# Appendix A. Basis-set and finite-size errors of the electron gas: a wrong extrapolation of MP2 and its repair

The extrapolation in Section A.2 is **wrong**. It assigns a finite infinite-size limit to the second-order Møller–Plesset (MP2) energy of a metal, although that energy diverges logarithmically with the number of electrons. The repair reads the basis-set error from the structure factor at large momentum transfer and the finite-size error from the structure factor at small momentum transfer.

## A.1 Conventions and model

Hartree atomic units are used. Energies are per electron and are quoted in hartree (Ha) or millihartree (mHa). A spin-unpolarised gas of $N$ electrons with a neutralising background fills a periodic cube of side $L$ and volume $\Omega=L^3$. The density $n$, Fermi wave number $k_F$ and plasma frequency $\omega_p$ obey

$$n=\frac{N}{\Omega}=\frac{3}{4\pi r_s^3}=\frac{k_F^3}{3\pi^2},\qquad \omega_p^2=4\pi n .$$

The setting is $r_s$ = 1, where $k_F$ = 1.919 and $\omega_p$ = 1.732, with the closed shells $N$ = 14, 54 and 114.

The momentum transfers are $\mathbf q=2\pi\mathbf m/L$ with integer vectors $\mathbf m$. In the variable $x=q/k_F$ they form a cubic lattice of spacing $h=(8\pi/3N)^{1/3}$. Let $S_\kappa(q)\ge0$ be the static structure factor when the interaction is scaled by $\kappa$. By the Hellmann–Feynman theorem the exchange–correlation energy is

$$\varepsilon=\sum_{\mathbf q\ne0}v(q)S(q),\qquad v(q)=\frac{4\pi}{\Omega q^2},\qquad S=\frac12\int_0^1(S_\kappa-1)\,d\kappa . \tag{A1}$$

Thus $S$ contains the factor $1/2$ of the pair sum and the average over the coupling constant. Each contribution to the energy has its own part of $S$ and its own summand $F=NvS=\omega_p^2S/q^2$. Since $1/N=3h^3/8\pi$, the energy of the box and its limit, where the integral exists, are

$$\varepsilon(N)=\frac1N\sum_{\mathbf m\ne0}F(h|\mathbf m|),\qquad \varepsilon(\infty)=\frac32\int_0^\infty x^2F(x)\,dx . \tag{A2}$$

Three premises define the model to which all numbers below belong.

1. $S(q)$ is that of the infinite gas at the same density, so that the box enters through the lattice of transfers. The kinetic energy of the free gas is taken at its infinite-size value and left out.
2. The basis admits transfers with $x\le x_c$, and $x_c$ = 3. Its size $M$ is twice the number of lattice vectors in that sphere, origin included, which is the number of plane-wave spin orbitals with this cutoff. Counting by volume gives $M/N\simeq x_c^3$.
3. "MP2" denotes the direct second-order term with kinetic-energy denominators. Section A.4 treats the second-order exchange term and Hartree–Fock denominators.

Differences between lattice sums and integrals are expressed through the constants

$$Z_p=\lim_{\eta\to0^+}\Big[\sum_{\mathbf m\ne0}|\mathbf m|^{p-2}e^{-\eta m^2}-\int d^3m\,|\mathbf m|^{p-2}e^{-\eta m^2}\Big],\qquad p>-1 . \tag{A3}$$

Poisson's summation formula gives $Z_2=-1$ and $Z_0=\pi Z_1$. The number $\xi=-Z_1$ = 2.8373 is the Madelung constant of the simple cubic lattice.

**Exchange.** The exchange part of $S$ is $(S_0-1)/2$, with $S_0=3x/4-x^3/16$ for $x<2$ and $S_0=1$ beyond. Its integral is $\varepsilon_{\rm x}(\infty)=-3k_F/4\pi$ = -458.2 mHa. The exchange energy of the box is defined to include the Madelung term $Z_0/(2\pi L)=-\xi/(2L)$. This term cancels the difference between sum and integral for the constant $-1/2$ in $S$. The size error is therefore that of $\bar S=S+1/2$, which is non-negative by (A1).

**Correlation.** At the imaginary frequency $i\omega$, with $\omega=qk_Fu$, the Lindhard function is $\chi_0=-(k_F/\pi^2)\,g(x,u)$, where

$$g=\frac12+\frac{1-x^2/4+u^2}{4x}\ln\frac{(1+x/2)^2+u^2}{(1-x/2)^2+u^2}-\frac u2\Big[\arctan\frac{1+x/2}{u}+\arctan\frac{1-x/2}{u}\Big].$$

Put $y=-4\pi\chi_0/q^2=\lambda g/x^2$ with $\lambda=4/(\pi k_F)$. The summand belonging to $S_0/2$, the MP2 summand and the summand of the ring series (random-phase approximation) are

$$F_0=\frac{k_F^2x}{2\pi}\int_0^\infty y\,du=\frac{\omega_p^2S_0}{2q^2},\qquad F^{(2)}=-\frac{k_F^2x}{2\pi}\int_0^\infty\frac{y^2}{2}\,du, \tag{A4}$$

$$F^{\rm R}=\frac{k_F^2x}{2\pi}\int_0^\infty\big[\ln(1+y)-y\big]\,du . \tag{A5}$$

The MP2 summand is the first term of the expansion of $F^{\rm R}$ in powers of $y$. The superscripts (2) and R label the corresponding energies and structure factors as well.

## A.2 The wrong attempt

**Step 1.** At large $q$ the structure factor falls as $q^{-4}$. The cutoff then raises the energy by $aN/M$, with $a=4/(9\pi^2)$ = 0.0450 Ha, as derived in Section A.5. Subtracting this term from the truncated sums gives the MP2 energies of Table A1.

*Table A1. Exchange and basis-corrected MP2 energies, in mHa.*

| $N$ | $M$ | $aN/M$ | $\varepsilon_{\rm x}$ | $\varepsilon^{(2)}$ | $\varepsilon_{\rm x}+\varepsilon^{(2)}$ |
|---|---|---|---|---|---|
| 14 | 358 | 1.76 | -530.9 | -57.2 | -588.1 |
| 54 | 1478 | 1.65 | -487.9 | -84.0 | -571.9 |
| 114 | 3102 | 1.65 | -476.3 | -99.2 | -575.4 |

**Step 2.** The plasmon makes the structure factor of the gas quadratic at small $q$. Take this form for the structure factor of exchange plus MP2:

$$\bar S(q)=\tfrac12S_0(q)+S^{(2)}(q)\simeq s_2q^2\qquad(q\to0). \tag{W1}$$

**Step 3.** The sum (A1) omits the point $\mathbf q=0$, at which $v\bar S$ would equal $4\pi s_2/\Omega$. The omitted term is proportional to $1/N$, so that

$$\varepsilon(N,M)=\varepsilon_\infty+a\frac NM+\frac bN,\qquad b=-4\pi ns_2 . \tag{W2}$$

**Step 4.** Two basis-corrected energies $\varepsilon$ and $\varepsilon'$, at sizes $N$ and $N'$, determine both constants:

$$\varepsilon_\infty=\frac{N'\varepsilon'-N\varepsilon}{N'-N},\qquad b=\frac{\varepsilon-\varepsilon'}{1/N-1/N'} . \tag{A6}$$

The two largest boxes give $\varepsilon_\infty$ = -578.6 mHa. Removing $\varepsilon_{\rm x}(\infty)$ leaves the **wrong answer**: an "MP2 correlation energy of the infinite gas" of -120.4 mHa.

## A.3 The symptom

The last column of Table A1 is not monotonic, whereas $\varepsilon_\infty+b/N$ is monotonic in $N$. Applied to the two smaller boxes, (A6) gives $b$ = −0.31 Ha and $\varepsilon_\infty$ = -566.3 mHa. Applied to the two larger boxes it gives $b$ = 0.36 Ha, of the opposite sign. A positive $b$ contradicts the attempt itself: $\bar S\ge0$ requires $s_2\ge0$, and (W2) then requires $b\le0$.

The closeness of the last two totals results from a cancellation. Between $N$ = 54 and 114 the exchange energy rises by 11.7 mHa while the MP2 energy falls by 15.2 mHa.

The MP2 column taken alone identifies the cause. Its difference quotient $\Delta\varepsilon^{(2)}/\Delta\ln N$ is -19.8 mHa on the first interval and -20.3 mHa on the second. For a law $\varepsilon_\infty+bN^{-\alpha}$ with $\alpha>0$, the slope against $\ln N$ decreases in magnitude as $N$ grows. The ratio of the second quotient to the first would be 0.33 for $\alpha=1$ and 0.49 for $\alpha=2/3$. The computed ratio is 1.02, which exceeds one. No positive exponent fits the three values, and their nearly constant slope is that of a logarithm.

## A.4 The faulty line

The faulty line is (W1). It ascribes to a truncated series a property of the summed series. The small-$q$ form of $S^{(2)}$ has to be taken from (A4).

As $x\to0$ at fixed $u$,

$$g\to R(u)=1-u\arctan\frac1u=\int_0^1\frac{\mu^2\,d\mu}{\mu^2+u^2}.$$

With $\int_0^\infty du\,[(\mu^2+u^2)(\nu^2+u^2)]^{-1}=\pi/[2\mu\nu(\mu+\nu)]$ it follows that

$$\int_0^\infty R^2\,du=\frac\pi2\int_0^1\!\!\int_0^1\frac{\mu\nu}{\mu+\nu}\,d\mu\,d\nu=\frac\pi3(1-\ln2).$$

Because $k_F^2\lambda^2=16/\pi^2$, the MP2 summand is

$$F^{(2)}=-\frac{4}{\pi^3x^3}\int_0^\infty g^2\,du\;\simeq\;-\frac{2A}{3x^3},\qquad A=\frac{2(1-\ln2)}{\pi^2}. \tag{A7}$$

Hence $S^{(2)}=q^2F^{(2)}/\omega_p^2$ diverges as $-1/q$. There is no coefficient $s_2$, and the integral in (A2) behaves as $-A\int dx/x$ at its lower end.

In a box the lattice spacing cuts off this integral. The transfers with $x\le1$ contribute, through the leading term (A7),

$$-\frac{A}{4\pi}\sum_{0<|\mathbf m|\le1/h}\frac1{|\mathbf m|^3}=-A\ln\frac1h+\text{const}+o(1).$$

The rest of $F^{(2)}$ is integrable and adds a constant in the limit. Since $h\propto N^{-1/3}$,

$$\varepsilon^{(2)}(N)=-\frac A3\ln N+\text{const}+o(1). \tag{A8}$$

The slope $-A/3$ = -20.7 mHa is independent of $r_s$. The second difference quotient of Section A.3 agrees with it to within a twentieth.

The divergence comes from expanding $\ln(1+y)$, whose series requires $y\le1$, in a region where the static value of $y$ grows as $\lambda/x^2$. At the smallest transfer $x=h$, that static value is 0.88, 2.2 and 3.7 for the three boxes. The two boxes used for the wrong answer both contain transfers outside the radius of convergence.

Neither restriction in premise 3 causes the divergence. Pairs of opposite spin have no exchange term and contribute $\varepsilon^{(2)}/2$. Pairs of equal spin contribute squared antisymmetrised integrals over negative denominators. The complete second-order energy therefore lies below $\varepsilon^{(2)}/2$ and diverges with it.

The Hartree–Fock orbital energy of the gas has a slope that grows as $\ln(1/|k-k_F|)$ at the Fermi surface. An excitation with small transfer $x$ then costs at most a constant times $x\ln(1/x)$. The number of double excitations with that transfer is proportional to $x^2$, and the squared interaction to $x^{-4}$. Thus $|F^{(2)}|$ is at least a constant times $1/[x^3\ln(1/x)]$, and with these denominators the energy still diverges, at least as fast as $\ln\ln N$.

## A.5 The mended derivation

For a method whose integral in (A2) exists, split the total error as

$$\varepsilon(N,M)-\varepsilon_\infty=\big[\varepsilon(N,M)-\varepsilon(N,\infty)\big]+\big[\varepsilon(N,\infty)-\varepsilon_\infty\big].$$

The two brackets are evaluated to leading order for $h\ll1\ll x_c$.

### The basis error

For $x\gg1$ the Lindhard function reduces to $g\simeq1/[3(u^2+x^2/4)]$, so that $\int_0^\infty g^2du\simeq2\pi/(9x^3)$. There $y$ is of order $x^{-4}$, and the ring series has the same tail as its first term:

$$F\simeq-\frac{8}{9\pi^2x^6},\qquad S\simeq-\frac{\omega_p^2}{2q^4}.$$

For $h\ll x_c$ the sum over the omitted transfers can be replaced by an integral, which gives

$$\varepsilon(N,M)-\varepsilon(N,\infty)\simeq\frac32\int_{x_c}^\infty\frac{8\,dx}{9\pi^2x^4}=\frac{4}{9\pi^2x_c^3}=a\frac NM . \tag{A9}$$

The basis error depends on $N$ and $M$ through their ratio. Its derivation makes no use of small $q$, so Step 1 holds for MP2 at each finite $N$. For $N$ = 14, enlarging the basis from $M$ = 358 to 3102 lowers the MP2 lattice sum by 1.60 mHa, against 1.56 mHa from (A9).

### The size error

Let $\bar S$, or the part of it under study, be proportional to $q^p$ at small $q$, so that its summand is $F\simeq f_px^{p-2}$ with $-1<p\le2$. Let the corrections at the origin be of higher order in $x$. Let $F$ have no singularity at $x>0$ stronger than a jump in its second derivative, such as $F_0$ has at $x=2$.

Separate from $F$ the term $f_px^{p-2}e^{-x^2}$. For this term the difference between sum and integral in (A2) is $(3/8\pi)f_ph^{p+1}$ times the bracket in (A3), taken at $\eta=h^2$. The corrections at the origin give higher powers of $h$ by the same scaling. A jump in the second derivative on a sphere has a Fourier transform that falls as the inverse fourth power, and by Poisson's formula it contributes $O(h^4)$. Therefore

$$\varepsilon(N,\infty)-\varepsilon_\infty\simeq\frac{3}{8\pi}f_pZ_p\,h^{p+1}\propto N^{-(p+1)/3}. \tag{A10}$$

Adding (A9) and (A10) gives the mended law:

$$\boxed{\;\varepsilon(N,M)\simeq\varepsilon_\infty+a\frac NM+bN^{-\alpha},\qquad \alpha=\frac{p+1}{3},\qquad -1<p\le2\;} \tag{A11}$$

The power $p$ must be that of the method being extrapolated. For $p=2$, where $\bar S\simeq s_2q^2$, the value $Z_2=-1$ turns (A10) into $-4\pi s_2/\Omega$, which is minus the omitted $\mathbf q=0$ term.

**Insulators.** In an isotropic insulator the gap makes $\chi_0$ proportional to $q^2$ at small $q$, at all imaginary frequencies including zero. Then $y$ has a finite limit at fixed $\omega$, and the frequency integrals for $F_0$, $F^{(2)}$ and $F^{\rm R}$ tend to constants. Thus $p=2$ and $\alpha=1$, for MP2 as for the ring series.

**Exchange in the gas.** Here $F_0\simeq k_F/(2\pi x)$, so that $p=1$ and $\alpha=2/3$:

$$\varepsilon_{\rm x}(N)-\varepsilon_{\rm x}(\infty)\simeq-\frac{3\xi k_F}{16\pi^2}\Big(\frac{8\pi}{3N}\Big)^{2/3}. \tag{A12}$$

For $N$ = 114 this is -18.1 mHa, and the lattice sum gives -18.1 mHa.

**Total energy of the gas.** In the sum $F_0+F^{\rm R}$ the term linear in $y$ cancels. By the $f$-sum rule $y\le\omega_p^2/\omega^2$, and $y$ tends to this bound as $q\to0$ at fixed $\omega$. Dominated convergence gives

$$F_0+F^{\rm R}\to\int_0^\infty\frac{d\omega}{2\pi}\ln\Big(1+\frac{\omega_p^2}{\omega^2}\Big)=\frac{\omega_p}{2}.$$

The quadratic law thus holds for the summed series, with $s_2=1/(2\omega_p)$. Consequently $\alpha=1$, and the omitted term is

$$\frac{4\pi s_2}{\Omega}=\frac{\omega_p}{2N}. \tag{A13}$$

The potential energy is the derivative of the energy with respect to $\kappa$ at $\kappa=1$. Since $\omega_p\propto\kappa^{1/2}$, its omitted term is $\omega_p/(4N)$, and the kinetic energy accounts for the other $\omega_p/(4N)$. The square root has no power series at $\kappa=0$, so no finite order of perturbation theory reproduces (A13). The ring correlation energy taken alone has $\alpha=2/3$, because its leading size error must cancel (A12).

**MP2 in the gas.** By (A7), $p=-1$. This value lies outside the range of (A11), and (A8) takes the place of the power law.

## A.6 The size of the error

Table A2 repeats the calculation with $F^{\rm R}$ in place of $F^{(2)}$, on the same lattices and with the same basis correction. The integral in (A2) gives the limit independently: $\varepsilon^{\rm R}(\infty)$ = -78.8 mHa, or -537.0 mHa with exchange included. The last column is the preceding one minus this limit.

*Table A2. Basis-corrected ring energies and the size correction (A13), in mHa.*

| $N$ | $\varepsilon^{\rm R}$ | $\varepsilon_{\rm x}+\varepsilon^{\rm R}$ | $\omega_p/2N$ | corrected total | remainder |
|---|---|---|---|---|---|
| 14 | -47.7 | -578.6 | 61.9 | -516.8 | 20.2 |
| 54 | -61.6 | -549.5 | 16.0 | -533.5 | 3.5 |
| 114 | -67.0 | -543.2 | 7.6 | -535.7 | 1.3 |

The uncorrected totals now rise monotonically with $N$, and the remainder falls faster than $1/N$ over the three boxes. The fit (A6) gives $b$ = −0.55 Ha for the smaller pair and −0.65 Ha for the larger pair. Both values are negative, and the second is closer to the asymptotic value $-\omega_p/2$ = −0.866 Ha. The larger pair yields a correlation energy of -79.4 mHa, which differs from the integral by 0.6 mHa. For the ring series at $r_s$ = 1, the procedure of Section A.2 with $N$ = 54 and 114 thus recovers the limit to that accuracy.

The wrong answer, -120.4 mHa, can be read in two ways. As an estimate of the infinite-size ring energy, whose series begins with the MP2 term, it is too low by 41.6 mHa, or 53 percent of that energy in magnitude. This error is more than ten times the basis correction of any of the three boxes, and a larger basis does not remove it, since it arises at small $q$.

As an estimate of the infinite-size MP2 energy, it has an unbounded error. Continued from $N$ = 114 with the slope of (A8), the MP2 correlation energy passes through the supposed limit near $N$ = 320. It then goes on falling by $(A/3)\ln10$ = 47.7 mHa for each tenfold increase of $N$.

This continuation with the slope of (A8) is plotted against $N$ on a logarithmic axis, together with the basis-corrected MP2 and ring correlation energies of the three boxes at $r_s$ = 1 and $x_c$ = 3. The MP2 values lie close to the straight line, which crosses the supposed limit of -120.4 mHa without levelling off. The ring energies fall more slowly and approach their finite limit of -78.8 mHa from above.

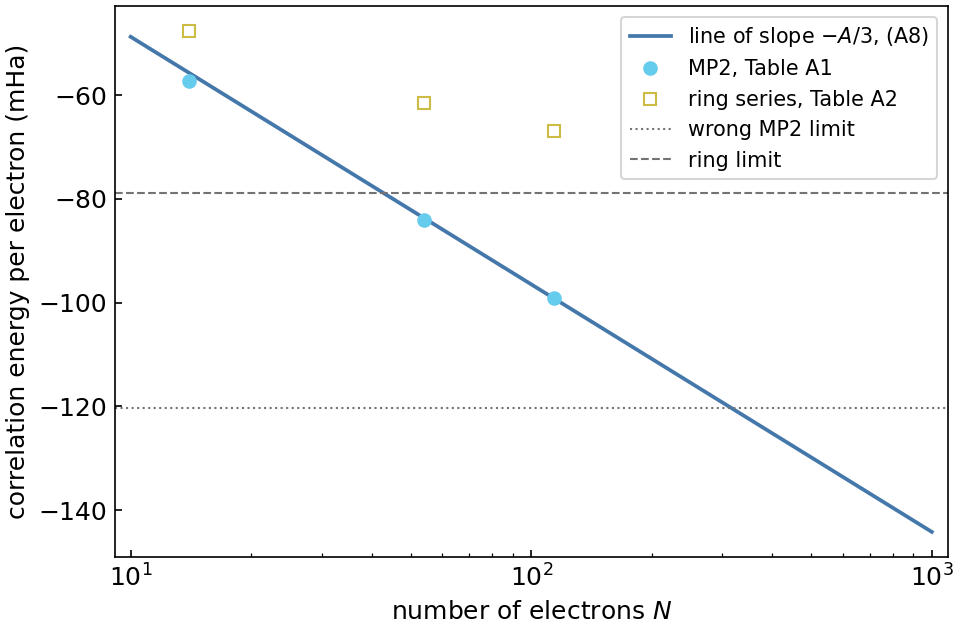

